# Acid front in an amplifier-loaded resist: a two-mode model

**Premises.** I treat triflic acid as one mobile species of concentration $a(x,t)$ in a resist film that varies along $x$ alone. The acid amplifier has concentration $m(x,t)$, does not move, and starts at the uniform value $m_0$. Each amplifier molecule consumed releases one acid molecule. There is no quencher and no other acid loss, and $D$ and $k$ are constants:

$$a_t = D a_{xx} + k a m,\qquad m_t = -k a m .$$

At $t=0$ the acid fills a slab $-w<x<0$ at concentration $a_s$, and there is none outside it. The line is unbounded, and I follow the front that moves towards positive $x$.

The result I want is

$$v_* = 2\sqrt{D k m_0}.$$

**Assumed parameters.** All material parameters belong to a model film and are assumed: $D$ = 0.5 nm²/s, $k$ = 5 nm³/s, $m_0$ = 0.02 nm⁻³ and $a_s$ = 0.05 nm⁻³. The bake time is 60 s.

## Reduction to two modes

I look for a front of constant shape, with $a$ and $m$ functions of $z=x-vt$ and $v>0$. Ahead of it, $a\to0$, $a_z\to0$ and $m\to m_0$. Adding the two rate equations and integrating once gives

$$D a_z = v\,(m_0-m-a).$$

The amplifier equation gives $v\,m_z = k a m$. I now scale with

$$\kappa=\sqrt{k m_0/D},\quad \zeta=\kappa z,\quad r=v/v_*,\quad \alpha=a/m_0,\quad \beta=1-m/m_0 .$$

Since $v_*=2D\kappa$ and $\kappa v_*=2km_0$, the front obeys

$$\alpha' = 2r(\beta-\alpha),\qquad \beta'=-\frac{1}{2r}\,\alpha(1-\beta),$$

where the prime means $d/d\zeta$. Far ahead, $\alpha$ and $\beta$ tend to zero. Dropping their product leaves the smallest model, with two amplitudes and one matrix:

$$\frac{d}{d\zeta}\begin{pmatrix}\alpha\\ \beta\end{pmatrix}=S\begin{pmatrix}\alpha\\ \beta\end{pmatrix},\qquad S=\begin{pmatrix}-2r&2r\\-1/(2r)&0\end{pmatrix}.$$

## Closed solution

A mode $e^{\mu\zeta}$ requires $\det(\mu-S)=0$, so

$$\mu^2+2r\mu+1=0,\qquad \mu_\pm=-r\pm\sqrt{r^2-1}.$$

There are three cases.

- **$r<1$.** With $\omega=\sqrt{1-r^2}$ and starting values $\alpha_0,\beta_0$,
$$\alpha=e^{-r\zeta}\left[\alpha_0\cos\omega\zeta+\frac{r(2\beta_0-\alpha_0)}{\omega}\sin\omega\zeta\right].$$
Every nonzero solution changes sign at intervals $\pi/\omega$. A concentration cannot do this, so these speeds are excluded.
- **$r=1$.** The two rates merge at $\mu=-1$, and $(S+1)^2=0$. Therefore $e^{\zeta S}=e^{-\zeta}[1+\zeta(S+1)]$, which gives
$$\alpha=e^{-\zeta}\left[\alpha_0+\zeta(2\beta_0-\alpha_0)\right].$$
For $\alpha_0>0$ and $2\beta_0\ge\alpha_0$ this stays positive for all $\zeta\ge0$.
- **$r>1$.** Both rates are real and negative. A single mode has $\beta=-\alpha/(2r\mu)$, so $\alpha$ and $\beta$ can both be positive.

The lowest speed with a nonnegative acid tail is thus $r=1$, or $v=v_*$.

The speed ratio $r=v/v_*$ is varied in the plot of the real parts of $\mu_\pm$ and the imaginary part of $\mu_+$; in these scaled units no other parameter enters. Below $r=1$ the real parts coincide and the imaginary part is nonzero, so the tail oscillates. At $r=1$ the imaginary part vanishes, and above it the rates split into two real, negative branches.

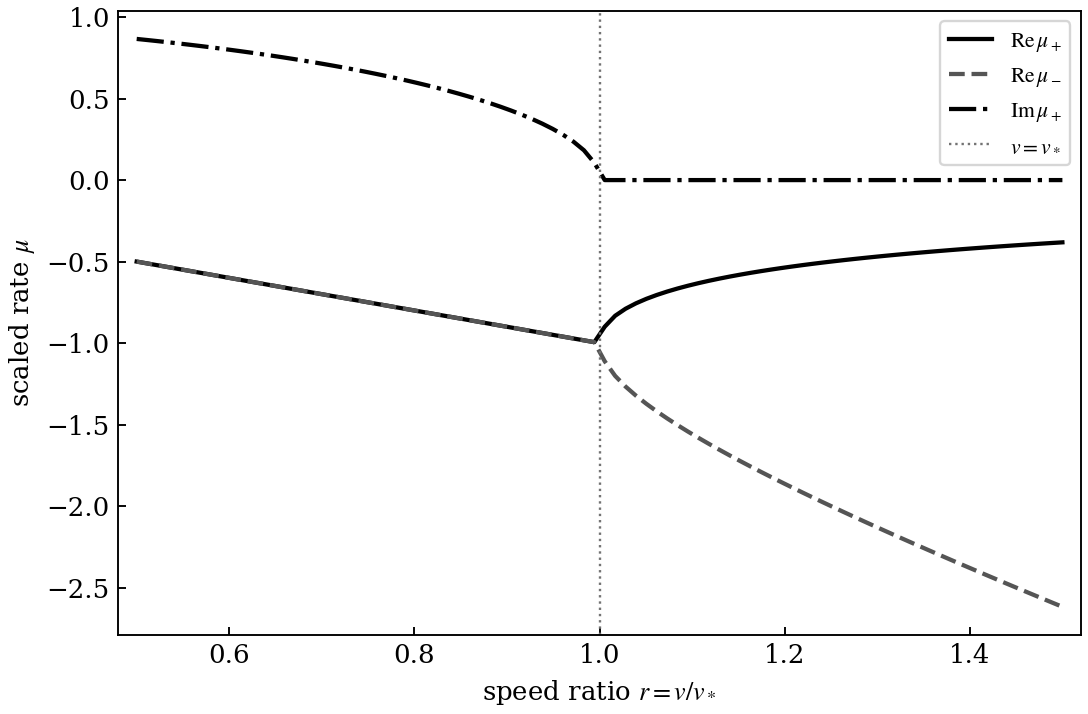

## Numbers

For the assumed parameters, $v_*$ = 0.447 nm/s, and the decay length is $1/\kappa$ = 2.24 nm. I try one speed below the threshold, the threshold itself, and one speed above it:

| $v/v_*$ | $v$ (nm/s) | $\mu_+$ | $\mu_-$ | nonnegative tail |
|---|---|---|---|---|
| 0.8 | 0.358 | −0.800 + 0.600 i | −0.800 − 0.600 i | no |
| 1 | 0.447 | −1 | −1 | yes |
| 1.25 | 0.559 | −0.500 | −2 | yes |

In the first row, the acid amplitude changes sign every 11.7 nm.

## Comparison with the full equations

The nonlinear front equations have the same matrix $S$ at $\alpha=\beta=0$. For $r<1$ that point is a focus, so a nonlinear orbit that tends to it also winds around it and makes $\alpha$ negative. The exclusion of $v<v_*$ therefore carries over to the full travelling front.

I still have to show that the slab start selects $v_*$ itself. I define the front position $x_h(t)$ as the rightmost point where half the amplifier is consumed. With

$$y(x,t)=k\int_0^t a(x,t')\,dt',\qquad m=m_0e^{-y},$$

this point has $y=\ln2$.

**Upper bound.** Because $m\le m_0$, the acid obeys $a_t\le D a_{xx}+k m_0 a$. The single mode $a_s e^{-\kappa(x-v_*t)}$ satisfies the corresponding equality, and at $t=0$ it lies on or above the slab profile. The comparison principle keeps $a$ from exceeding it. Integrating it over time, with the lower limit moved from $0$ to $-\infty$, gives

$$y\le \frac{a_s}{2m_0}\,e^{-\kappa(x-v_*t)} .$$

Setting $y=\ln2$ bounds the front:

$$x_h(t)\le v_*t+\frac1\kappa\ln\frac{a_s}{2m_0\ln2}.$$

**Lower bound.** Integrating the acid equation over time gives

$$y_t=D y_{xx}+k m_0(1-e^{-y})+k\,a(x,0).$$

For $y\ge0$,

$$1-e^{-y}-y+\frac{y^2}{2}=\int_0^y (y-u)(1-e^{-u})\,du\ge0 .$$

Hence $y$ stays on or above any nonnegative solution of the Fisher equation

$$U_t=D U_{xx}+k m_0\,U\left(1-\frac U2\right)$$

that starts below it. At any chosen $t_1>0$, $y$ is positive everywhere, so I can place under it a continuous, nonnegative, nonzero $U$ of bounded support with $U\le2$. For such a start, the Aronson–Weinberger theorem says that $U\to2$ uniformly on $|x|\le vt$ for every $0<v<v_*$. Since $2>\ln2$, the front eventually lies beyond $vt$ for each of these speeds.

The two bounds together give

$$\lim_{t\to\infty}\frac{x_h(t)}{t}=2\sqrt{Dkm_0}.$$

This equals the threshold of the two-mode model.

## Consequence for blur

I measure amplified blur by the advance of $x_h$ from the slab edge at $x=0$. Its leading long-time term is $v_*t$. Without amplifier, the root-mean-square displacement of an acid molecule along $x$ is $\sqrt{2Dt}$. The ratio of the two lengths is

$$\frac{v_*t}{\sqrt{2Dt}}=\sqrt{2km_0t}.$$

They are equal at $t=1/(2km_0)$ = 5 s. A fourfold time multiplies the first by 4 and the second by 2.

At 60 s the leading term is 26.8 nm, and the diffusive length is 7.75 nm. The upper bound places the actual front no farther than 28.2 nm from the slab edge at that time. Blur growing as $t$ is thus the long-time law for a localised acid start in a uniform amplifier without acid loss.